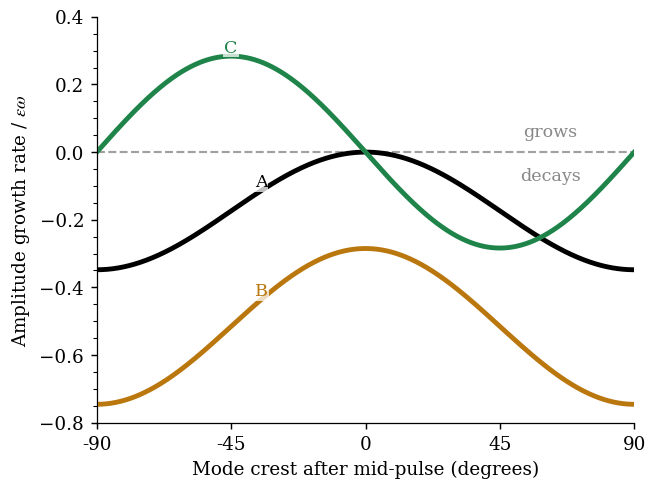

**Conduction time and mode decay.** The time for which a switched mirror conducts can be measured with a clock. It also leaves a record in the decay of a cavity mode. The figure shows calculated growth rates for a mode of angular frequency $\omega$ whose end mirror is covered by a thin gap and a sheet that light makes conducting twice per cycle. The unit of rate contains $\epsilon$, the fractional frequency shift that would result if the wall moved permanently to the sheet.

Curve A describes a sheet that switches abruptly between no conduction and perfect conduction. Curve C describes an idealised wall that is displaced for the same interval without absorbing anything. Let $Q$ be the oscillating magnetic flux that the mode would set up behind the sheet's position, scaled to 1 at its crest, with values $Q_{\rm on}$ and $Q_{\rm off}$ at the two switching moments. The rates, in units of $\epsilon\omega$, are then

$$
\lambda_A=-\frac{(Q_{\rm off}-Q_{\rm on})^2}{\pi},\qquad
\lambda_C=\frac{Q_{\rm on}^2-Q_{\rm off}^2}{\pi}.
$$

The conducting sheet traps the flux present at switch-on. At switch-off, the mismatch between trapped and current flux is lost as energy. The ideal wall instead exchanges work with the field, and can return as much as it takes. This explains the edges of the figure, where C is zero but A is at its lowest: the flux has equal size at the two moments but opposite sign. The ideal wall responds only to the size, whereas the sheet also registers the reversal.

**From a rate to a time.** Let the sheet conduct for a phase interval $\theta$ of the mode's cycle. At the edges, $Q$ passes through zero in mid-pulse, so its two switching values are $\pm\sin(\theta/2)$ and

$$
\lambda_A=-\frac{4}{\pi}\sin^2\frac{\theta}{2}.
$$

The black curve ends near $-0.35$, which gives $\sin^2(\theta/2)\approx0.275$ and $\theta\approx63^\circ$. For a 2.5 GHz mode, with a period of 400 ps, this is a conduction time of about 70 ps. An amplitude measurement, once $\epsilon\omega$ is known, has become a time measurement.

The horizontal axis contains the same interval independently of the vertical scale. Equating the two rates gives either $Q_{\rm on}=Q_{\rm off}$, which is the crossing of A and C at the centre, or $Q_{\rm on}=0$, which is their crossing on the right. In the second case the sheet closes on no flux at all. It then holds the flux behind it at zero, exactly as the displaced wall does, and the two lose energy equally. Since a zero of $Q$ lies a quarter-cycle before its crest, the crossing phase $p$ satisfies

$$
\theta=2(90^\circ-p).
$$

Doubling the distance from this crossing to the right edge therefore recovers the interval found from the depth of A, within reading accuracy.

**Range of validity.** The conversion assumes a sheet with two distinct states: when on, it conducts well enough to hold its flux for the whole interval, and when off, its conduction is negligible. The change between them must be fast compared with the mode's cycle but slow compared with the passage of light across the gap. Faster switching can also send energy into other cavity modes.

Curve B belongs to a sheet without two such states. Its conductance varies smoothly, by a factor of about seven, and is never perfect or zero. Inserting its edge value of about $-0.75$ into the abrupt-switching formula would return $\theta\approx100^\circ$, an interval that corresponds to no actual on-time. The top of the curve reveals the error. An abrupt, perfectly conducting pulse has a lossless phase, with the crest in mid-pulse, because the flux then returns to its trapped value by switch-off. B remains well below the dashed line even there, since flux leaks through the resistive sheet throughout the cycle. Abrupt switching alone would not cure this: a resistive sheet leaks flux while it is on, and so loses energy at every phase. A decay rate can thus be converted into a conduction time with confidence only when the rate at the best phase is also known: the worst phase supplies the duration, and the best phase tests whether the sheet held its flux for that long.